Dear colleague,

Three antiferromagnetically coupled spins one half on a triangle have eight states, so their partition function is a sum of eight Boltzmann factors. A world-line Monte Carlo calculation in the $S^z$ basis writes the same sum with terms of both signs. The problems below derive the average of that sign, its limits and its price in samples, and then apply the result to a model of the V triangle in V$_{15}$.

The Hamiltonian, with each bond counted once, is

$$H=J\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_1),\qquad J>0 .$$

The spin operators are dimensionless, $\beta=1/(k_BT)$, and $x=\beta J$. The magnetic field is zero except where a response to it is computed. $M$ denotes the eigenvalue of $S^z=S_1^z+S_2^z+S_3^z$.

## Problem 1. The spectrum

**Find the energies, their degeneracies and the partition function $Z$.**

**Solution.** Let $\mathbf S=\mathbf S_1+\mathbf S_2+\mathbf S_3$. Each spin has $\mathbf S_i^2=3/4$, so squaring the sum gives

$$\mathbf S^2=\frac94+2\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_1),\qquad H=\frac J2\left[S(S+1)-\frac94\right].$$

Spins 1 and 2 combine to $S_{12}=0$ or $S_{12}=1$. Adding spin 3 to $S_{12}=0$ gives $S=1/2$. Adding it to $S_{12}=1$ gives $S=1/2$ and $S=3/2$. There are thus one quartet and two doublets:

- $S=3/2$: energy $+3J/4$, four states.
- $S=1/2$: energy $-3J/4$, four states.

The partition function follows:

$$Z=4e^{3x/4}+4e^{-3x/4}.$$

The spectrum also measures the frustration. One isolated bond has the lowest energy $-3J/4$, in its singlet. If all three bonds could reach that value together, the triangle would have energy $-9J/4$. Its ground energy is instead $-3J/4$, the value of a single satisfied bond.

## Problem 2. The matrix in the $S^z$ basis

**Write $H$ in the basis of products of up and down spins. Show that no choice of phases for these basis states makes all off-diagonal elements negative or zero.**

**Solution.** On each bond,

$$\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\frac12\left(S_i^+S_j^-+S_i^-S_j^+\right).$$

The first term is diagonal, with value $+1/4$ for parallel and $-1/4$ for antiparallel spins. The second exchanges two antiparallel spins with amplitude $1/2$ and gives zero on parallel ones.

The states with $M=\pm3/2$ have three parallel bonds. Each forms a sector of its own with energy $3J/4$.

For $M=1/2$, let $|k\rangle$ be the state whose single down spin sits on site $k=1,2,3$. It has one parallel and two antiparallel bonds, so its diagonal energy is $J(1/4-1/4-1/4)=-J/4$. An exchange moves the down spin to either of the other two sites. Therefore

$$H_{1/2}=-\frac J4\,\mathbb 1+\frac J2A,\qquad A=\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix}.$$

The sector $M=-1/2$ has the same matrix, with the roles of up and down interchanged.

The vector $(1,1,1)$ is an eigenvector of $A$ with eigenvalue 2. Every vector whose components sum to zero has eigenvalue $-1$, and these vectors span two dimensions. The energies of the sector are therefore $3J/4$ once and $-3J/4$ twice, in agreement with Problem 1.

Now replace $|k\rangle$ by $e^{i\theta_k}|k\rangle$. The element $H_{kl}$ becomes $e^{-i\theta_k}H_{kl}e^{i\theta_l}$. In the product round the triangle each phase meets its inverse, so

$$H_{12}H_{23}H_{31}=\frac{J^3}{8}>0$$

for every choice of phases. None of the three factors can vanish, because their moduli stay at $J/2$. Three negative factors would have a negative product. Hence at least one off-diagonal element fails to be negative, whatever the phases.

## Problem 3. World lines and their signs

**Expand the partition function in spin exchanges. Find the sign of each term and the number of closed paths with $n$ exchanges.**

**Solution.** In the sector $M=1/2$ the diagonal part is a constant and commutes with $A$. The exponential series gives

$$\mathrm{Tr}\,e^{-\beta H_{1/2}}=e^{x/4}\sum_{n=0}^{\infty}\frac{1}{n!}\left(-\frac x2\right)^n\mathrm{Tr}\,A^n .$$

The factor $\beta^n/n!$ contained in each term is the volume of the region $0<\tau_1<\dots<\tau_n<\beta$. A term is therefore a sum over world-line configurations: the down spin starts on some site, hops at the imaginary times $\tau_1,\dots,\tau_n$, and is back on its starting site at time $\beta$. One configuration has the weight

$$W=e^{x/4}\left(-\frac J2\right)^n d\tau_1\cdots d\tau_n ,$$

and its sign is $s=(-1)^n$.

The number of closed paths with $n$ hops is the trace of $A^n$. From the eigenvalues $2,-1,-1$,

$$c_n=\mathrm{Tr}\,A^n=2^n+2(-1)^n .$$

This gives $c_0=3$, $c_1=0$, $c_2=6$ and $c_3=6$. The six paths with three hops are the circuits of the triangle: three starting sites, two directions. They are the shortest closed paths with an odd number of hops, and so the shortest with negative weight. On a single bond a closed path would have to retrace its hops and $n$ would be even. The negative weights thus come from the closed triangle.

The sectors $M=\pm3/2$ admit no exchange. Each contributes one configuration with positive weight $e^{-3x/4}$.

## Problem 4. The average sign

**A simulation samples configurations with probability proportional to $|W|$. Find the average sign $\langle s\rangle$ in closed form.**

**Solution.** Since $W=s|W|$, the average over the sampled configurations is

$$\langle s\rangle=\frac{\sum s|W|}{\sum|W|}=\frac{\sum W}{\sum|W|}=\frac{Z}{Z_{\rm abs}} .$$

The numerator is the partition function of Problem 1. In the denominator, every factor $-J/2$ is replaced by $+J/2$. One sector with $M=\pm1/2$ then contributes

$$e^{x/4}\sum_{n=0}^\infty\frac{1}{n!}\left(\frac x2\right)^n\left[2^n+2(-1)^n\right]=e^{x/4}\left(e^{x}+2e^{-x/2}\right)=e^{5x/4}+2e^{-x/4}.$$

There are two such sectors and two polarised states, so

$$Z_{\rm abs}=2e^{5x/4}+4e^{-x/4}+2e^{-3x/4},$$

$$\boxed{\;\langle s\rangle=\frac{4e^{3x/4}+4e^{-3x/4}}{2e^{5x/4}+4e^{-x/4}+2e^{-3x/4}}\;}$$

$Z_{\rm abs}$ is itself a partition function. It belongs to the Hamiltonian $H_{\rm abs}$ in which the exchange amplitudes have the opposite sign and the diagonal part is unchanged. Its levels are $-5J/4$ (two states), $J/4$ (four states) and $3J/4$ (two states).

A constant $C$ added to $H$ multiplies $Z$ and $Z_{\rm abs}$ by the same factor $e^{-\beta C}$. The average sign is therefore independent of the zero of energy.

## Problem 5. Limits and monotonic fall

**Show that $\langle s\rangle$ falls steadily from 1 to 0 as the triangle is cooled, and find its leading forms at high and low temperature.**

**Solution.** Put $y=e^{x/2}$. Multiplying numerator and denominator of $1/\langle s\rangle=Z_{\rm abs}/Z$ by $y^{3/2}$ gives

$$\frac1{\langle s\rangle}=\frac{y^4+2y+1}{2(y^3+1)} .$$

Both polynomials contain the factor $y+1$:

$$y^4+2y+1=(y+1)\left[y(y^2-y+1)+1\right],\qquad y^3+1=(y+1)(y^2-y+1).$$

With $t=y-1=e^{x/2}-1$ one has $y^2-y+1=1+t+t^2$, and therefore

$$\frac1{\langle s\rangle}=\frac12\left[1+t+\frac1{1+t+t^2}\right]=1+\frac{t^3}{2(1+t+t^2)} .$$

For $t>0$ the last fraction equals $t/[2(1+t^{-1}+t^{-2})]$. Its numerator grows with $t$ and its denominator shrinks, so the fraction grows from zero without bound. Because $t$ grows with $x$, the average sign falls strictly from 1 at $x=0$ towards 0 as $x\to\infty$.

*High temperature.* For small $x$, $t=x/2+O(x^2)$, so the fraction is $t^3/2+O(t^4)=x^3/16+O(x^4)$ and

$$\langle s\rangle=1-\frac{x^3}{16}+O(x^4).$$

The third power reflects the three hops of the shortest negative path.

*Low temperature.* For $x\to\infty$ the terms with the largest exponents dominate $Z$ and $Z_{\rm abs}$:

$$\langle s\rangle\to\frac{4e^{3x/4}}{2e^{5x/4}}=2e^{-x/2}.$$

The exponent is the difference $J/2$ between the ground energies of $H$ and $H_{\rm abs}$, multiplied by $\beta$. The prefactor is the ratio of their ground-state degeneracies, 4 to 2.

The average sign starts flat at 1 and then bends down onto a straight line, which it approaches from below. The plot shows the closed form of Problem 4 and the low-temperature form $2e^{-x/2}$ on a logarithmic scale against $x=\beta J$, the only parameter on which they depend.

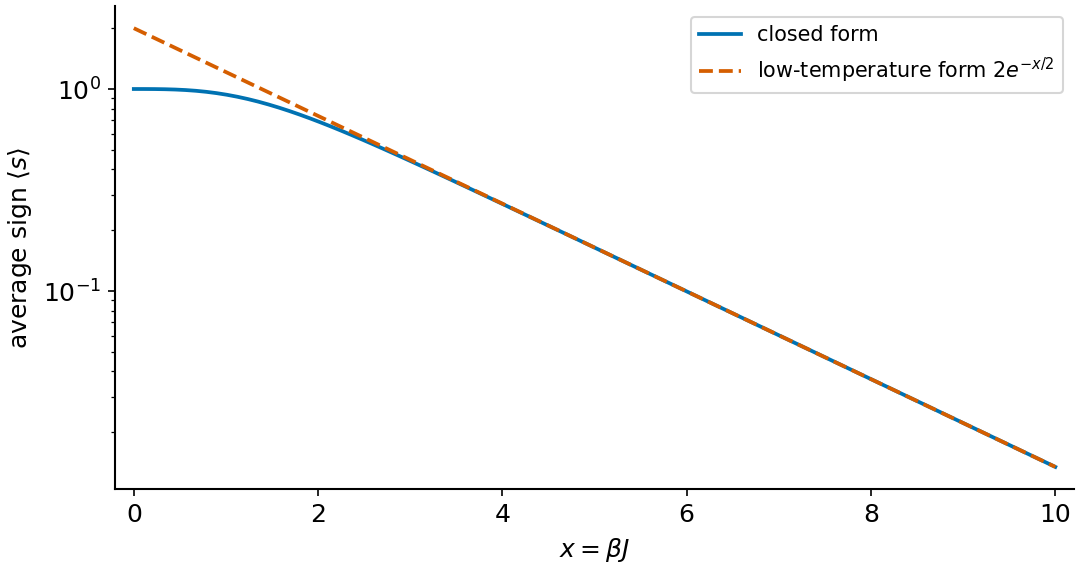

## Problem 6. The price in samples

**How many independent configurations are needed to determine $\langle s\rangle$ with relative standard error $\delta$?**

**Solution.** Each sample gives $s=\pm1$, so $s^2=1$ and the variance of one sample is $1-\langle s\rangle^2$. The mean of $N$ independent samples has standard error $\sqrt{(1-\langle s\rangle^2)/N}$. Setting this equal to $\delta\langle s\rangle$ gives

$$N=\frac1{\delta^2}\left(\frac1{\langle s\rangle^2}-1\right).$$

With the low-temperature form of $\langle s\rangle$,

$$N\to\frac{e^{x}}{4\delta^2}.$$

The count grows exponentially with the inverse temperature.

## Problem 7. What the sign does to the magnetic response

**Derive the zero-field susceptibility of the triangle. Find what a simulation would report if it discarded the signs.**

**Solution.** Add a Zeeman term $g\mu_BB\,S^z$ with the same isotropic $g$ for all three spins. It commutes with $H$, so the field enters each Boltzmann factor as $e^{-\beta g\mu_BBM}$. The moment along the field is $m=k_BT\,\partial\ln Z/\partial B$. Its derivative at $B=0$, where $\langle M\rangle=0$ by the symmetry between up and down, is

$$\chi=\frac{\partial m}{\partial B}=\frac{g^2\mu_B^2}{k_BT}\langle M^2\rangle .$$

The value of $M^2$ is $9/4$ in the two polarised states and $1/4$ in all others. Let $P$ be the probability of finding the triangle polarised, $|M|=3/2$. Then $\langle M^2\rangle=1/4+2P$, with $P=2e^{-3x/4}/Z$. Define the excess $Q=\langle M^2\rangle-1/4$:

$$Q=\frac{4e^{-3x/4}}{Z}=\frac1{1+e^{3x/2}} .$$

At high temperature $Q\to1/2$ and $\langle M^2\rangle\to3/4$, the value for three free spins. At low temperature $Q\to0$ and $\langle M^2\rangle\to1/4$, the value for one free spin.

Since $M$ is constant along a world-line configuration, the correct estimator in the simulation is

$$\langle M^2\rangle=\frac{\sum M^2W}{\sum W}=\frac{\langle sM^2\rangle_{\rm abs}}{\langle s\rangle},$$

where the subscript marks an average over the sampled configurations. Without the signs, the simulation would average $M^2$ with weights $|W|$. The polarised states keep their weight $2e^{-3x/4}$, but the normalisation becomes $Z_{\rm abs}$. The reported excess is then

$$Q_{\rm abs}=\frac{4e^{-3x/4}}{Z_{\rm abs}}=\langle s\rangle\,Q .$$

Discarding the signs thus multiplies the excess by the average sign itself.

## Problem 8. The total-spin basis

**Show that $\langle s\rangle=1$ at every temperature when the world lines are written in the total-spin basis.**

**Solution.** Label the states by $S_{12}$, $S$ and $M$. In the sector $M=1/2$ they are

$$|1,\tfrac32\rangle=\frac{|1\rangle+|2\rangle+|3\rangle}{\sqrt3},\quad |0,\tfrac12\rangle=\frac{|1\rangle-|2\rangle}{\sqrt2},\quad |1,\tfrac12\rangle=\frac{|1\rangle+|2\rangle-2|3\rangle}{\sqrt6},$$

where each ket on the left shows $S_{12}$ and $S$. The first is the eigenvector of $A$ with eigenvalue 2. The components of the other two sum to zero, so they have eigenvalue $-1$. The Hamiltonian is therefore diagonal, with energies $3J/4$, $-3J/4$ and $-3J/4$.

With no off-diagonal elements there are no hops. Each configuration is one state that persists from imaginary time 0 to $\beta$, with weight $e^{-\beta E}>0$. All eight weights are positive, so $\sum|W|=\sum W=Z$ and $\langle s\rangle=1$.

The partition function is the same in both bases, while the sum of absolute weights is not. The average sign is a property of the Hamiltonian together with the basis in which its paths are written.

## Problem 9. The V triangle of V$_{15}$

**Model the V triangle by three spins one half with equal exchange, decoupled from the rest of the molecule. Take an assumed exchange $J/k_B=$ 2.5 K. Find the average sign at 5, 1, 0.5 and 0.25 K, the number of samples for a relative error of 1 percent, and the effect of discarded signs on the magnetic response. At what temperature is the average sign one half?**

**Solution.** At each temperature $x=(J/k_B)/T$. The closed form of Problem 4 gives $\langle s\rangle$, Problem 6 gives $N$, and Problem 7 gives $Q$ and $Q_{\rm abs}$:

| $T$ (K) | $x$ | $\langle s\rangle$ | $N$ | $Q$ | $Q_{\rm abs}$ |
|---|---|---|---|---|---|
| 5 | 0.500 | 0.992 | 169 | 0.321 | 0.318 |
| 1 | 2.50 | 0.557 | 2.23 × 10⁴ | 0.0230 | 0.0128 |
| 0.5 | 5 | 0.164 | 3.61 × 10⁵ | 5.53 × 10⁻⁴ | 9.07 × 10⁻⁵ |
| 0.25 | 10 | 0.0135 | 5.51 × 10⁷ | 3.06 × 10⁻⁷ | 4.12 × 10⁻⁹ |

These values belong to the model with the assumed exchange.

The limits of Problem 5 can be compared with the first and last rows. At 5 K the form $1-x^3/16$ gives 0.9922, against 0.9917 from the closed form. At 0.25 K the form $2e^{-x/2}$ gives 0.01348, against 0.01348.

For the temperature of half sign, set $1/\langle s\rangle=2$ in the formula of Problem 5:

$$t^3=2(1+t+t^2).$$

The monotonic fall of $\langle s\rangle$ ensures a single positive root, $t=$ 2.92. From $t=e^{x/2}-1$,

$$T_{1/2}=\frac{J/k_B}{2\ln(1+t)},$$

which is 0.915 K. Below this temperature the average sign is less than one half, and a simulation without signs would report less than half of the excess $Q$ in the magnetic response.

Cooling the model from 0.5 K to 0.25 K multiplies the required number of samples by 152. In the total-spin basis $\langle s\rangle=1$ at all four temperatures, and the formula of Problem 6 gives $N=0$: the sign no longer fluctuates, so no samples are needed to determine its average.